# Self-cooling of a chlorine cylinder during a rapid manifold fill

**On the statement.** A closed, rigid cylinder holds a liquefied gas under its own vapour. Vapour is drawn off so fast that no heat enters from outside, yet the liquid, the vapour and the coupled part of the wall share one temperature $T$ at every moment. Let $M$ be the liquid mass, $c$ the heat capacity of the liquid per unit mass, $L$ the latent heat per unit mass and $C_w$ the heat capacity of the coupled wall. With $c$, $L$ and $C_w$ constant and the vapour inventory neglected,

$$T_0-T=\frac{L}{c}\,\ln\frac{M_0c+C_w}{Mc+C_w}.\tag{1}$$

The subscript 0 marks the start of the withdrawal. Both $L$ and $c$ refer to the same unit of mass.

**On the data.** The cylinder is a model. Chlorine enters through its molecular mass, and the thermal parameters are assumed round values. The results therefore belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Initial temperature $T_0$ | 293 K | given |
| Initial liquid mass $M_0$ | 50 kg | given |
| Mass drawn off, $m=M_0-M$ | 5 kg | given |
| Molecular mass | 70.9 amu | given |
| Molar latent heat $L_m$ | 20 kJ/mol | assumed |
| Liquid heat capacity $c$ | 1.0 kJ/(kg K) | assumed |
| Wall heat capacity $C_w$ | 20 kJ/K | assumed |

## An attempt that is wrong

> **Wrong: the answer of this attempt must not be used.**
>
> *Line A.* When the temperature changes by $dT<0$, the liquid and the wall release the heat $-(Mc+C_w)\,dT$.
>
> *Line B.* This heat evaporates the liquid mass $-dM$. The latent heat in the table is $L_m$, so
> $$(Mc+C_w)\,dT=L_m\,dM.$$
>
> *Line C.* Integration from $M_0$ to $M$ gives
> $$T_0-T=\frac{L_m}{c}\,\ln\frac{M_0c+C_w}{Mc+C_w}.$$
>
> *Line D.* The prefactor is 20 divided by 1.0, and the logarithm is 0.0741. The cylinder cools by 1.48 K. **(Wrong answer.)**

## The symptom

**On the units of the prefactor.** The quotient $L_m/c$ has the unit

$$\frac{\mathrm{kJ/mol}}{\mathrm{kJ/(kg\,K)}}=\mathrm{K\,kg/mol},$$

whereas a temperature difference needs K. Line D dropped the factor kg/mol without a reason.

**On a change of mass unit.** A temperature drop cannot depend on whether masses are written in kilograms or in grams. Put the same data into line C with joules and grams. The logarithm stays the same, because it contains a ratio of heat capacities. The number in front of it becomes a thousand times larger, and the "drop" becomes 1480 K. That exceeds the initial absolute temperature of 293 K. One formula has given two answers for one cylinder, so at least one line in it is faulty.

**On the heat account.** The symptom also shows without any change of units. During the fill the heat capacity of liquid and wall is at most $M_0c+C_w$. A drop of 1.48 K can therefore release no more than 104 kJ. Evaporating 5 kg takes $L_m$ times the number of moles, which is 1410 kJ. The wrong answer leaves most of the evaporation unpaid.

## The faulty line

**On line B.** Line A is sound: $Mc$ is a mass times a heat capacity per unit mass. In line B, $L_m$ is an energy per mole, but it multiplies a mass. The amount evaporated is $-dM/\mu$, where $\mu$ is the molar mass, so the right-hand side has to read

$$L_m\,\frac{dM}{\mu}=L\,dM,\qquad L=\frac{L_m}{\mu}.\tag{2}$$

The molecular mass times Avogadro's constant gives $\mu=$ 70.9 g/mol, and hence $L=$ 282 kJ/kg. The direction of the conversion follows from the units: (J/mol)/(kg/mol) = J/kg.

## The mended derivation

**On the system.** Take everything inside the cylinder, together with the coupled wall. Let $m_v$ be the vapour mass, $V$ the fixed inner volume, and $h$, $s$, $v$ the enthalpy, entropy and volume per unit mass, with subscripts $l$ for liquid and $v$ for vapour. Both phases are saturated at $T$ and at the common pressure $p$. The internal energy is

$$U=Mh_l+m_vh_v-pV+U_w,\qquad dU_w=C_w\,dT.$$

**On what the departing vapour carries.** Vapour crosses the outlet with its enthalpy $h_v$, which includes the flow work $pv_v$. With no heat inflow, and with kinetic and potential energy neglected,

$$dU=h_v\,d(M+m_v).$$

Insert $U$. The terms with $h_v\,dm_v$ cancel, and $h_v-h_l=L$ leaves

$$M\,dh_l+m_v\,dh_v-V\,dp+C_w\,dT=L\,dM.\tag{3}$$

**On the pressure term.** The term $V\,dp$ does not have to be dropped. The volume is shared between the phases, $V=Mv_l+m_vv_v$, and each phase obeys $dh-v\,dp=T\,ds$. Equation (3) becomes

$$\left(Mc+m_vc_v+C_w\right)dT=L\,dM,\tag{4}$$

$$c=T\frac{ds_l}{dT},\qquad c_v=T\frac{ds_v}{dT}.$$

Both derivatives are taken along the saturation curve. This settles which heat capacity stands in (1): it is that of the liquid kept in equilibrium with its vapour.

**On the neglected vapour.** The saturated phases satisfy $s_v-s_l=L/T$. Differentiating this at constant $L$ gives

$$c_v=c-\frac{L}{T}.$$

The vapour term can therefore have either sign. It may be dropped from (4) when $m_v\,|c-L/T|$ is small beside $Mc+C_w$ throughout the fill. A second condition belongs to the bookkeeping: the mass drawn off equals $M_0-M$ when the change of $m_v$ is small beside it. Both conditions are premises of the model.

**On the integration.** Without the vapour term, (4) separates:

$$dT=\frac{L\,dM}{Mc+C_w}.$$

Since $dM<0$, the temperature falls. Integration gives

$$T_0-T=\int_M^{M_0}\frac{L\,dM'}{M'c+C_w}=\frac{L}{c}\ln\frac{M_0c+C_w}{Mc+C_w},$$

which is (1). With $L=L_m/\mu$ the drop is 20.9 K, and the final temperature is 272 K.

**On the logarithm.** The liquid that has left no longer supplies heat, so each further kilogram cools a smaller heat capacity. The integrand lies between its end values, hence

$$\frac{Lm}{M_0c+C_w}<T_0-T<\frac{Lm}{Mc+C_w}.$$

For this fill the bounds are 20.1 K and 21.7 K. They enclose the result and need no logarithm.

**On the molar route.** Moles serve as well as kilograms if every quantity of the liquid is converted. With $n=M/\mu$ and $C_m=\mu c$,

$$T_0-T=\frac{L_m}{C_m}\ln\frac{n_0C_m+C_w}{nC_m+C_w}.$$

Here $nC_m=Mc$, so the logarithm is unchanged, and $L_m/C_m=L/c$. The wall term $C_w$ is the heat capacity of a whole body and is not converted.

**On the word "rapid".** Let a constant heat flow $P$ enter while vapour leaves at the constant rate $\dot m$. Then $P\,dt=-(P/\dot m)\,dM$ joins the right-hand side of the balance, and $L$ is replaced by $L-P/\dot m$. The drop shrinks by the fraction $P/(L\dot m)$. "Too fast for external heating" thus means $P\ll L\dot m$. For a fill lasting 600 s and an assumed inflow of 200 W, the fraction is 8.5 %, and the drop becomes 19.1 K.

## The size of the error

**On the temperature.** The right and the wrong formula contain the same logarithm. With kilograms and kilojoules, their quotient is $(1\ \mathrm{kg/mol})/\mu$, whatever the filling or the wall. For chlorine's molar mass the true drop of the model is 14.1 times the wrong one. The absolute error is 19.4 K.

**On the pressure.** The manifold is fed by the vapour pressure of the cooled liquid. For an ideal vapour, a neglected liquid volume and constant $L_m$, the Clausius–Clapeyron equation reads $d\ln p/dT=L_m/(RT^2)$, so that

$$\frac{p}{p_0}=\exp\left[-\frac{L_m}{R}\left(\frac1T-\frac1{T_0}\right)\right].\tag{5}$$

The molar latent heat is in its proper place here, because $R$ is also a molar quantity.

**On the mass that can be delivered.** Suppose the manifold has to end at the fraction 0.7 of the initial cylinder pressure, with no pump in the line. The cylinder pressure may then not fall below this value before the fill is complete. Equation (5) turns the fraction into a permitted drop $\Delta T_*$ of 12.2 K. Solving (1) for the mass drawn off gives

$$m_*=\left(M_0+\frac{C_w}{c}\right)\left(1-e^{-c\,\Delta T_*/L}\right).\tag{6}$$

The wrong column below uses the number of $L_m$ in kJ/mol as though it were $L$ in kJ/kg. Equation (5) is the same in both columns.

| Quantity | Right | Wrong |
|---|---|---|
| Temperature drop after 5 kg | 20.9 K | 1.48 K |
| Pressure ratio $p/p_0$ after 5 kg | 0.532 | 0.959 |
| Deliverable mass $m_*$ | 2.96 kg | 32.0 kg |

The wrong column promises that the fill of 5 kg will succeed with liquid to spare. In the right column the cylinder pressure reaches its permitted minimum after 2.96 kg, and the remaining 2.04 kg cannot be delivered at the required pressure without heat from outside.

The right curve falls through the permitted fraction 0.7 at $m_*=$ 2.96 kg, while the wrong one stays above it over the whole range shown. Both give the pressure ratio $p/p_0$ from (5) against the mass drawn off $m$, with $T_0=$ 293 K, $M_0=$ 50 kg, $C_w=$ 20 kJ/K, $c=$ 1.0 kJ/(kg K) and $L_m=$ 20 kJ/mol held fixed.

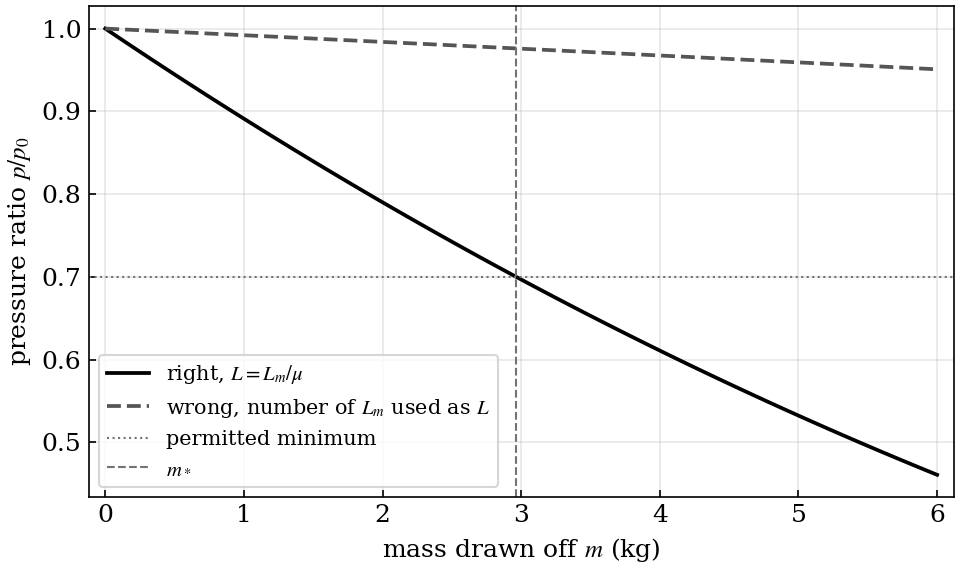

